# Memory and noise from eliminating one variable of a linear pair

**Conventions.** Two real variables $x$ and $y$ measure deviations from a stationary state and obey

$$\dot x=-ax+by,\qquad \dot y=d\,x-cy. \tag{1}$$

The rates $a,b,c,d$ are constant and positive, with $ac>bd$. An italic $d$ is a rate; differentials carry an upright $\mathrm d$. The values at $t=0$ are $x_0$ and $y_0$. With $\mathbf u=(x,y)^T$, Eq. (1) reads $\dot{\mathbf u}=-M\mathbf u$. Define

$$M=\begin{pmatrix}a&-b\\-d&c\end{pmatrix},\qquad \gamma=a-\frac{bd}{c}>0,\qquad \varepsilon=\frac{bd}{c^2}. \tag{2}$$

The Laplace transform is $\hat g(z)=\int_0^\infty e^{-zt}g(t)\,\mathrm dt$. A random process of zero mean is called stationary if its covariance depends on the time difference alone. Its two-sided spectrum is $S_g(\omega)=\int_{-\infty}^{\infty}e^{i\omega s}\langle g(t+s)g(t)\rangle\,\mathrm ds$, and its variance is $\int S_g\,\mathrm d\omega/2\pi$.

## Problem 1. Elimination

Remove $y(t)$ from Eq. (1) and obtain a closed equation for $x(t)$.

**Solution.** Multiplied by $e^{ct}$, the second equation says that $e^{ct}y$ has the time derivative $d\,e^{ct}x$. Integrate from $0$ to $t$:

$$y(t)=y_0e^{-ct}+d\int_0^t e^{-c(t-s)}x(s)\,\mathrm ds. \tag{3}$$

Insert this in the first equation:

$$\dot x=-ax+\int_0^t K(t-s)\,x(s)\,\mathrm ds+F(t), \tag{4}$$

$$K(t)=bd\,e^{-ct},\qquad F(t)=b\,y_0e^{-ct}. \tag{5}$$

Conversely, if $x$ solves Eq. (4) and $y$ is defined by Eq. (3), the pair solves Eq. (1). The two descriptions are therefore equivalent, whatever the ratios of the rates.

The eliminated variable leaves two terms. The memory kernel $K$ describes the path from $x$ into $y$ (factor $d$), the decay there (factor $e^{-ct}$) and the return (factor $b$). The force $F$ carries the initial value of $y$. Both decay in the time $1/c$, the relaxation time of $y$ when $x$ is held at zero.

## Problem 2. The same equation from a projector

Let $x_0$ and $y_0$ be random, with zero means and

$$\langle x_0^2\rangle=\sigma_x^2,\qquad \langle y_0^2\rangle=\sigma_y^2,\qquad \langle x_0y_0\rangle=0.$$

On linear combinations $A$ of $x_0$ and $y_0$ define the linear operator $L$ by $Lx_0=-ax_0+by_0$ and $Ly_0=d\,x_0-cy_0$, so that $x(t)=e^{Lt}x_0$. Define the projectors $PA=x_0\langle Ax_0\rangle/\sigma_x^2$ and $Q=1-P$. Recover Eq. (4), and decide whether $F$ is stationary.

**Solution.** The derivative of $e^{L(t-s)}e^{QLs}$ with respect to $s$ is $-e^{L(t-s)}PL\,e^{QLs}$. Integration over $s$ gives the Dyson identity

$$e^{Lt}=e^{QLt}+\int_0^t e^{L(t-s)}PL\,e^{QLs}\,\mathrm ds. \tag{6}$$

Split the velocity as $\dot x=e^{Lt}PLx_0+e^{Lt}QLx_0$. Since $Px_0=x_0$ and $Py_0=0$,

$$PLx_0=-ax_0,\qquad QLx_0=by_0,\qquad QLy_0=-cy_0.$$

The first part of the velocity is $-ax(t)$. Apply Eq. (6) to the second part, using

$$e^{QLt}QLx_0=b\,y_0e^{-ct}=F(t),\qquad PL\,F(s)=bd\,e^{-cs}x_0=K(s)\,x_0.$$

The operator $e^{L(t-s)}$ turns $x_0$ into $x(t-s)$, and the substitution $s\to t-s$ gives Eq. (4). Thus $c$ is the decay rate of the projected dynamics $QL$.

The force satisfies

$$\langle F(t)\,x_0\rangle=0,\qquad \langle F(t)F(t')\rangle=b^2\sigma_y^2\,e^{-c(t+t')}.$$

It is orthogonal to the retained variable. Its covariance depends on $t+t'$, so it is not stationary.

## Problem 3. Sources that maintain equilibrium

Add white noise of zero mean, independent of the initial values:

$$\dot{\mathbf u}=-M\mathbf u+\boldsymbol\xi,\qquad \langle\xi_i(t)\xi_j(t')\rangle=2D_{ij}\,\delta(t-t').$$

Require that the covariance matrix keep its initial value $\Sigma=\mathrm{diag}(\sigma_x^2,\sigma_y^2)$. Take both variables to be even under time reversal, and require detailed balance in the form $\langle x(t)y_0\rangle=\langle y(t)x_0\rangle$. Find $D$.

**Solution.** The solution is $\mathbf u(t)=e^{-Mt}\mathbf u_0+\int_0^t e^{-M(t-s)}\boldsymbol\xi(s)\,\mathrm ds$. Hence

$$\langle\mathbf u(t)\mathbf u(t)^T\rangle=e^{-Mt}\Sigma\,e^{-M^Tt}+\int_0^t e^{-Ms}\,2D\,e^{-M^Ts}\,\mathrm ds.$$

The time derivative of this matrix is $e^{-Mt}(2D-M\Sigma-\Sigma M^T)e^{-M^Tt}$. It vanishes if and only if

$$2D=M\Sigma+\Sigma M^T. \tag{7}$$

The two-time correlation is $\langle\mathbf u(t)\mathbf u_0^T\rangle=e^{-Mt}\Sigma$, and detailed balance makes this matrix symmetric. At first order in $t$ that requires $M\Sigma=\Sigma M^T$. The condition also suffices, because it implies $M^n\Sigma=\Sigma(M^T)^n$ for every $n$. Its off-diagonal element and Eq. (7) give

$$b\,\sigma_y^2=d\,\sigma_x^2,\qquad D=M\Sigma=\sigma_x^2\begin{pmatrix}a&-d\\-d&cd/b\end{pmatrix}. \tag{8}$$

The diagonal elements are positive and $\det D=\sigma_x^4\,d\,(ac-bd)/b>0$, so $D$ is an admissible noise covariance. Since $D_{xy}<0$, the two sources are anticorrelated.

## Problem 4. The fluctuation–dissipation relation

Eliminate $y$ from the noisy pair of Problem 3. Find the covariance and the spectrum of the total force on $x$.

**Solution.** The steps of Problem 1 give the generalised Langevin equation

$$\dot x=-ax+\int_0^t K(t-s)\,x(s)\,\mathrm ds+\eta(t), \tag{9}$$

$$\eta=\xi_x+bY,\qquad Y(t)=y_0e^{-ct}+\int_0^t e^{-c(t-s)}\xi_y(s)\,\mathrm ds.$$

Every term of $\eta$ is uncorrelated with $x_0$, so $\langle\eta(t)x_0\rangle=0$. Take $t>t'>0$. With $D_{yy}=c\sigma_y^2$,

$$\langle Y(t)Y(t')\rangle=\sigma_y^2e^{-c(t+t')}+2c\sigma_y^2\int_0^{t'}e^{-c(t+t'-2s)}\,\mathrm ds=\sigma_y^2e^{-c(t-t')}.$$

The lower limit of the integral cancels the nonstationary term found in Problem 2. The source $\xi_x$ is correlated with later values of $Y$ and uncorrelated with earlier ones:

$$\langle Y(t)\xi_x(t')\rangle=-2d\,\sigma_x^2e^{-c(t-t')},\qquad \langle\xi_x(t)Y(t')\rangle=0.$$

The coefficient of $e^{-c(t-t')}$ in $\langle\eta(t)\eta(t')\rangle$ is therefore $b^2\sigma_y^2-2bd\,\sigma_x^2=-bd\,\sigma_x^2$, by Eq. (8). Add the white part and use the symmetry in $t$ and $t'$:

$$\langle\eta(t)\eta(t')\rangle=\sigma_x^2\,\Gamma(t-t'),\qquad \Gamma(s)=2a\,\delta(s)-K(|s|). \tag{10}$$

Count a delta function at an end point of an integral with weight $1/2$. Equation (9) then reads $\dot x=-\int_0^t\Gamma(t-s)x(s)\,\mathrm ds+\eta$. One function $\Gamma$ fixes both the damping and the noise: this is the fluctuation–dissipation relation of the second kind.

The Fourier transform of $e^{-c|s|}$ is $2c/(c^2+\omega^2)$, so

$$S_\eta(\omega)=2\sigma_x^2\left[a-\frac{bd\,c}{c^2+\omega^2}\right]=2\sigma_x^2\left[\gamma+\frac{bd}{c}\,\frac{\omega^2}{c^2+\omega^2}\right]. \tag{11}$$

The spectrum rises from $2\gamma\sigma_x^2$ at zero frequency to $2a\sigma_x^2$ at high frequency. Omitting the cross-correlation $D_{xy}$ would reverse the sign of $K$ in Eq. (10) and give $2\sigma_x^2(a+bd/c)$ at zero frequency.

## Problem 5. Relaxation with memory

Solve Eq. (4). Find the equilibrium correlation function $\phi(t)=\langle x(t)x_0\rangle/\sigma_x^2$ of Eq. (9) and its time integral.

**Solution.** The Laplace transform turns the convolution into a product:

$$\hat x(z)=\frac{x_0+by_0/(z+c)}{z+a-bd/(z+c)}=\frac{(z+c)x_0+by_0}{(z+\lambda_1)(z+\lambda_2)}.$$

The rates $\lambda_1$ and $\lambda_2$ are the zeros of $\chi(\lambda)=(a-\lambda)(c-\lambda)-bd$, that is, the eigenvalues of $M$:

$$\lambda_{1,2}=\tfrac12\left[a+c\mp\sqrt{(a-c)^2+4bd}\right]. \tag{12}$$

Since $\chi(0)=c\gamma>0$ and $\chi(c)=-bd<0$, they are ordered as $0<\lambda_1<c<\lambda_2$. The same two values of $\chi$ give

$$\lambda_1\lambda_2=c\gamma,\qquad (c-\lambda_1)(\lambda_2-c)=bd. \tag{13}$$

The residues at the two poles yield

$$x(t)=\frac{(c-\lambda_1)x_0+by_0}{\lambda_2-\lambda_1}\,e^{-\lambda_1t}+\frac{(\lambda_2-c)x_0-by_0}{\lambda_2-\lambda_1}\,e^{-\lambda_2t}. \tag{14}$$

Multiply Eq. (9) by $x_0$ and average. The force drops out, so $\phi$ obeys Eq. (4) with $F=0$ and $\phi(0)=1$:

$$\hat\phi(z)=\frac1{z+a-bd/(z+c)},\qquad \phi(t)=w\,e^{-\lambda_1t}+(1-w)\,e^{-\lambda_2t}, \tag{15}$$

$$w=\frac{c-\lambda_1}{\lambda_2-\lambda_1}=\left[1+\frac{bd}{(c-\lambda_1)^2}\right]^{-1}.$$

The last form uses Eq. (13) and shows that $0<w<1$. The time integral is $\int_0^\infty\phi\,\mathrm dt=\hat\phi(0)=1/\gamma$, for any ratios of the rates.

## Problem 6. The Markov limit and its error

In Eq. (4) replace $x(s)$ by $x(t)$, extend the integral over the kernel to infinity and drop $F$.

(a) Find the resulting rate and its relative error with respect to $\lambda_1$.

(b) Bound the error in $\phi(t)$ for all $t\ge0$.

(c) Find what remains of $F$ in the slow decay.

**Solution.** (a) Since $\int_0^\infty K\,\mathrm dt=bd/c$, the Markov equation is

$$\dot x=-\gamma x,\qquad \gamma=a-\frac{bd}{c}.$$

By Eq. (13), $\gamma/\lambda_1=\lambda_2/c$ and $\lambda_2-c=bd/(c-\lambda_1)$. The relative error is therefore

$$\Delta\equiv\frac{\gamma-\lambda_1}{\lambda_1}=\frac{bd}{c\,(c-\lambda_1)}=\frac{\varepsilon}{1-\lambda_1/c}. \tag{16}$$

It is positive, so the Markov rate exceeds the slow rate. With $0<\lambda_1<\gamma$,

$$\varepsilon<\Delta<\frac{\varepsilon}{1-\gamma/c}\qquad(\gamma<c). \tag{17}$$

Equation (2) gives $a/c=\gamma/c+\varepsilon$. The single condition $c\gg a$ thus makes both $\gamma/c$ and $\varepsilon$ small, and then $\Delta\simeq bd/c^2$. For $c\to\infty$ at fixed $a,b,d$ one has $\lambda_1=a+O(1/c)$, and Eq. (16) expands as

$$\Delta=\frac{bd}{c^2}+\frac{abd}{c^3}+O(c^{-4}).$$

(b) Write

$$\phi-e^{-\gamma t}=\left(e^{-\lambda_1t}-e^{-\gamma t}\right)-(1-w)\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).$$

Both differences of exponentials are non-negative. The first is at most $(\gamma-\lambda_1)\,t\,e^{-\lambda_1t}$, whose maximum is $\Delta/e$. The second is below $1$, and $1-w<bd/(c-\lambda_1)^2$. For $\gamma<c$ it follows that

$$-\frac{\varepsilon}{(1-\gamma/c)^2}<\phi(t)-e^{-\gamma t}\le\frac{\Delta}{e}.$$

For $c\gg a$ the absolute error is at most of order $\varepsilon$, uniformly in time.

(c) The slow amplitude in Eq. (14) equals $w\,[x_0+by_0/(c-\lambda_1)]$. For $c\gg a$ its leading form is $x_0+by_0/c=x_0+\int_0^\infty F\,\mathrm dt$. The force survives as a shift of the initial value from which the Markov decay starts.

## Problem 7. Short memory without small $\varepsilon$

Let $\gamma\ll c$, with $\varepsilon$ of any size. Keep the first-order term in $x(s)=x(t)-(t-s)\dot x(t)+\dots$ and find the corrected rate and its error.

**Solution.** The first moment of the kernel is $\int_0^\infty tK(t)\,\mathrm dt=bd/c^2=\varepsilon$. For $t\gg1/c$ the truncated memory term is $(bd/c)\,x-\varepsilon\dot x$, so

$$(1+\varepsilon)\,\dot x=-\gamma x,\qquad \gamma_*=\frac{\gamma}{1+\varepsilon}. \tag{18}$$

Equation (16) can be written as $\gamma/\lambda_1=1+\varepsilon+\varepsilon\lambda_1/(c-\lambda_1)$. Divide by $1+\varepsilon$:

$$\Delta_*\equiv\frac{\gamma_*-\lambda_1}{\lambda_1}=\frac{\varepsilon}{1+\varepsilon}\,\frac{\lambda_1}{c-\lambda_1}<\frac{\gamma}{c-\gamma}. \tag{19}$$

Thus $\gamma\ll c$ suffices for $\gamma_*$ to approximate the slow rate. By Eq. (17), the Markov rate $\gamma$ needs $\varepsilon\ll1$ in addition.

## Problem 8. The spectrum of the retained variable

Find $S_x(\omega)$ from Eq. (9). Compare it with the spectrum of the Markov equation $\dot x=-\gamma x+\eta_M$, where $\eta_M$ is white noise with the spectrum $S_\eta(0)=2\gamma\sigma_x^2$.

**Solution.** In the stationary state move the initial time to $-\infty$. Components proportional to $e^{-i\omega t}$ obey $x_\omega=\hat\phi(-i\omega)\,\eta_\omega$, so $S_x=|\hat\phi(-i\omega)|^2S_\eta$. Equations (11) and (15) give $S_\eta=2\sigma_x^2\,\mathrm{Re}\,[1/\hat\phi(-i\omega)]$. Hence

$$S_x(\omega)=2\sigma_x^2\,\mathrm{Re}\,\hat\phi(-i\omega)=2\sigma_x^2\left[\frac{w\lambda_1}{\lambda_1^2+\omega^2}+\frac{(1-w)\lambda_2}{\lambda_2^2+\omega^2}\right]. \tag{20}$$

The two Lorentzians contribute $w\sigma_x^2$ and $(1-w)\sigma_x^2$ to the variance, which is $\sigma_x^2$ as required.

The Markov spectrum is $2\gamma\sigma_x^2/(\gamma^2+\omega^2)$. It has the same variance and the same zero-frequency value $2\sigma_x^2/\gamma$. At high frequency Eq. (20) approaches $2a\sigma_x^2/\omega^2$, because $w\lambda_1+(1-w)\lambda_2=-\dot\phi(0)=a$. The Markov tail is lower than this by the factor $a/\gamma$, however small $\varepsilon$ is.

## Problem 9. Free carriers and a shallow trap

Model a uniform, nondegenerate n-type semiconductor at temperature $T$ as follows.

- The free carriers followed are the minority holes, of density $p$ and equilibrium density $p_0$. The valence band has the edge $E_v$ and the effective density of states $N_v$.
- Free holes recombine with a constant lifetime $\tau$ and are generated at the rate $p_0/\tau$ per volume.
- Traps of density $N_t$ have one level at $E_v+E_t$, with degeneracy factor $1$. Each holds at most one hole, and the density of trapped holes is $m$.
- The traps exchange holes with the valence band and have no other transitions. The capture coefficient is $B$ and the emission rate is $e_p$.

(a) Linearise the kinetics and identify $a,b,c,d$.

(b) Interpret $\gamma$, $\varepsilon$ and $\gamma_*$.

(c) In a volume $V$, treat each kind of transition as an independent Poisson stream at its equilibrium rate, and verify Eq. (8).

**Solution.** (a) The rate equations are

$$\dot p=-\frac{p-p_0}{\tau}-Bp\,(N_t-m)+e_pm,\qquad \dot m=Bp\,(N_t-m)-e_pm.$$

With the Fermi level $E_F$, the equilibrium hole density is $p_0=N_ve^{-(E_F-E_v)/k_BT}$. Fermi statistics for the hole occupancy $f=m_0/N_t$ give

$$\frac{f}{1-f}=\frac{p_0}{p_1},\qquad p_1=N_ve^{-E_t/k_BT}.$$

Capture and emission balance in equilibrium, which fixes $e_p=Bp_1$. Put $x=p-p_0$ and $y=m-m_0$. The net capture rate becomes $BN_t(1-f)\,x-B(p_0+p_1)\,y-Bxy$. For $|x|\ll p_0+p_1$ the last term is small against the second. Dropping it gives Eq. (1) with

$$d=BN_t(1-f),\qquad b=c=B(p_0+p_1),\qquad a=\frac1\tau+d. \tag{21}$$

The condition $ac>bd$ holds, since $ac-bd=c/\tau$. Equation (4) becomes

$$\dot x=-\left(\frac1\tau+d\right)x+cd\int_0^te^{-c(t-s)}x(s)\,\mathrm ds+c\,y_0e^{-ct}. \tag{22}$$

For $f\ll1$, $c$ reduces to the emission rate. The integral then counts holes captured at time $s$ and released at time $t$, with the waiting-time density $c\,e^{-c(t-s)}$. The last term is the release of the excess holes that were trapped at $t=0$.

(b) From Eqs. (2) and (21),

$$\gamma=\frac1\tau,\qquad \varepsilon=\frac dc=\frac{N_tp_1}{(p_0+p_1)^2}=\frac{N_tf(1-f)}{p_0}. \tag{23}$$

The trap cancels from the Markov rate. The parameter $\varepsilon$ is the ratio $y/x$ at which $\dot y=0$, and it does not contain $B$. Faster exchange at fixed $N_t$ and $p_1$ shortens the memory, but by Eq. (17) it cannot bring the error $\Delta$ below $\varepsilon$.

Inject free holes, with $x_0>0$ and $y_0=0$. Problem 5 gives $\int_0^\infty x\,\mathrm dt=x_0\tau$. Integrating the second equation of (1) over all times gives $\int_0^\infty y\,\mathrm dt=\varepsilon x_0\tau$. The surviving fraction $(x+y)/x_0$ thus has the time integral $(1+\varepsilon)\tau=1/\gamma_*$. Of this mean survival time, $\tau$ is spent in the band and $\varepsilon\tau$ in traps.

(c) A Poisson stream of $\nu$ events per unit time, each changing $\mathbf u$ by $\mathbf j$, contributes $\nu\,\mathbf j\mathbf j^T$ to $2D$. Generation and recombination each have $\nu=Vp_0/\tau$, with $\mathbf j=\pm(1,0)^T/V$. Capture and emission each have $\nu=Vp_0d$, with $\mathbf j=\pm(-1,1)^T/V$. The sum is

$$D=\frac{p_0}{V}\begin{pmatrix}a&-d\\-d&d\end{pmatrix}.$$

This is Eq. (8) with $b=c$, $\sigma_x^2=p_0/V$ and $\sigma_y^2=\varepsilon\sigma_x^2=N_tf(1-f)/V$. The sources are anticorrelated because each capture or emission changes $p$ and $m$ by opposite amounts. Equation (11) becomes

$$S_\eta(\omega)=\frac{2p_0}{V}\left[\frac1\tau+d\,\frac{\omega^2}{c^2+\omega^2}\right]. \tag{24}$$

The trap contributes no force noise at zero frequency.

## Problem 10. A model of n-type silicon

Take $T$ = 300 K and the silicon band gap $E_g$ = 1.12 eV (compiled value for this temperature, Wing 2021). The following parameters are assumed, so the results are those of the model:

- effective densities of states $N_c$ = 3 × 10¹⁹ cm⁻³ (conduction band) and $N_v$ = 2 × 10¹⁹ cm⁻³;
- electron density $n_0$ = 5 × 10¹⁶ cm⁻³ and hole lifetime $\tau$ = 1000 ns;
- trap density $N_t$ = 5 × 10¹⁵ cm⁻³ and capture coefficient $B$ = 1 × 10⁻⁹ cm³/s;
- three alternative trap depths, $E_t$ = 0.10, 0.15 and 0.20 eV.

(a) Find the memory time, the decay times and the errors of $\gamma$ and $\gamma_*$.

(b) For the deepest level, follow a pulse of 1 × 10¹³ cm⁻³ excess holes that starts in the traps. Check the linearisation.

(c) Evaluate the frequency dependence of the force noise.

(d) Up to which depth is the Markov rate within 5 % of the slow rate?

**Solution.** (a) The law of mass action gives $p_0=N_cN_ve^{-E_g/k_BT}/n_0$ = 1800 cm⁻³. The occupancy is largest for the deepest level, where $f$ = 2.1 × 10⁻¹³. To the figures shown, all three levels therefore share $d$ = 5.00 × 10⁶ s⁻¹ and $a$ = 6.00 × 10⁶ s⁻¹. The Markov decay time is $1/\gamma=\tau$ for each. Equations (12), (15), (16), (18), (19) and (21) give:

| $E_t$ (eV) | 0.10 | 0.15 | 0.20 |
|---|---|---|---|
| $p_1$ (cm⁻³) | 4.18 × 10¹⁷ | 6.04 × 10¹⁶ | 8.73 × 10¹⁵ |
| memory time $1/c$ (ns) | 2.39 | 16.6 | 115 |
| $a/c$ | 0.0144 | 0.0993 | 0.687 |
| fast time $1/\lambda_2$ (ns) | 2.36 | 15.3 | 70.8 |
| slow time $1/\lambda_1$ (ns) | 1012 | 1084 | 1616 |
| $1/\gamma_*$ (ns) | 1012 | 1083 | 1573 |
| slow weight $w$ | 0.988 | 0.921 | 0.601 |
| $\varepsilon=bd/c^2$ | 0.01196 | 0.08276 | 0.5725 |
| error $\Delta$ of $\gamma$ | 0.01199 | 0.08404 | 0.6162 |
| error $\Delta_*$ of $\gamma_*$ | 2.8 × 10⁻⁵ | 0.0012 | 0.028 |

For the shallowest level $c\gg a$, and the Markov error of 1.20 % agrees with $bd/c^2$ to better than one part in a hundred. For the deepest level the memory time is still less than a tenth of the slow decay time, but $\varepsilon$ exceeds $1/2$. There $\gamma$ is too large by 61.6 %, while $\gamma_*$ is too large by 2.8 %.

(b) With $x_0=0$, the force term of Eq. (22) starts the motion. Equation (14) gives

$$x(t)=\frac{c\,y_0}{\lambda_2-\lambda_1}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).$$

The derivative vanishes at $t=\ln(\lambda_2/\lambda_1)/(\lambda_2-\lambda_1)$ = 232 ns, where $x/y_0$ reaches its maximum of 0.536. The dropped term $Bxy$ has the relative size $x/(p_0+p_1)$, which is at most 6.1 × 10⁻⁴. Since $\dot x+\dot y=-x/\tau\le0$, the total excess $x+y$ stays at or below $y_0$. Under charge neutrality the electron density then changes by a fraction of at most $y_0/n_0$ = 2.0 × 10⁻⁴.

(c) By Eq. (24), the force spectrum rises from low to high frequency by the factor $a\tau=1+d\tau$ = 6. Half of the rise is reached at $\omega=c$, which is 4.18 × 10⁸ s⁻¹ for the shallowest level and 8.73 × 10⁶ s⁻¹ for the deepest. By Problem 8, the Markov equation underestimates the high-frequency tail of $S_x$ by the same factor $a\tau$ for all three levels. Treating $\xi_x$ and $\xi_y$ as independent would overestimate $S_\eta(0)$ by the factor $1+2d\tau$ = 11.

(d) For $b=c$, Eq. (16) reads $\Delta=d/(c-\lambda_1)$, with $\lambda_1=1/[\tau(1+\Delta)]$. Solve for $c$, and use $d=BN_t$ and $c=Bp_1$, valid for $f\ll1$:

$$p_1=\frac{N_t}{\Delta}+\frac{1}{B\tau\,(1+\Delta)},\qquad E_t=k_BT\ln\frac{N_v}{p_1}.$$

The density $p_1$ falls as $\Delta$ grows, so the error increases with the trap depth. Setting $\Delta$ to 5 % gives $p_1$ = 1.01 × 10¹⁷ cm⁻³. In this model the Markov rate $1/\tau$ meets the tolerance for levels up to 0.137 eV above the valence band edge.

The relative errors $\Delta$ of $\gamma$ and $\Delta_*$ of $\gamma_*$ are plotted against the trap depth, together with $\varepsilon$, at fixed $T$ = 300 K, $\tau$ = 1000 ns, $N_t$ = 5 × 10¹⁵ cm⁻³ and $B$ = 1 × 10⁻⁹ cm³/s. The Markov error stays just above its lower bound $\varepsilon$ and crosses the tolerance of 5 % at 0.137 eV. The error of the corrected rate is much smaller throughout and is still within the tolerance at 0.20 eV, where $\varepsilon$ exceeds $1/2$.

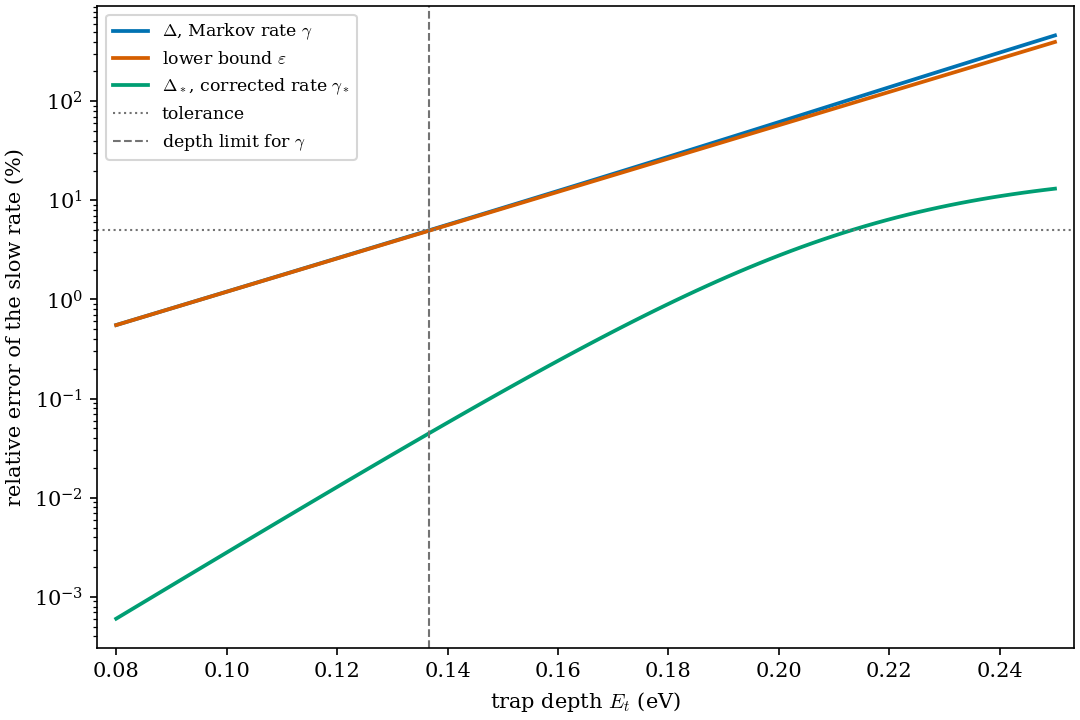

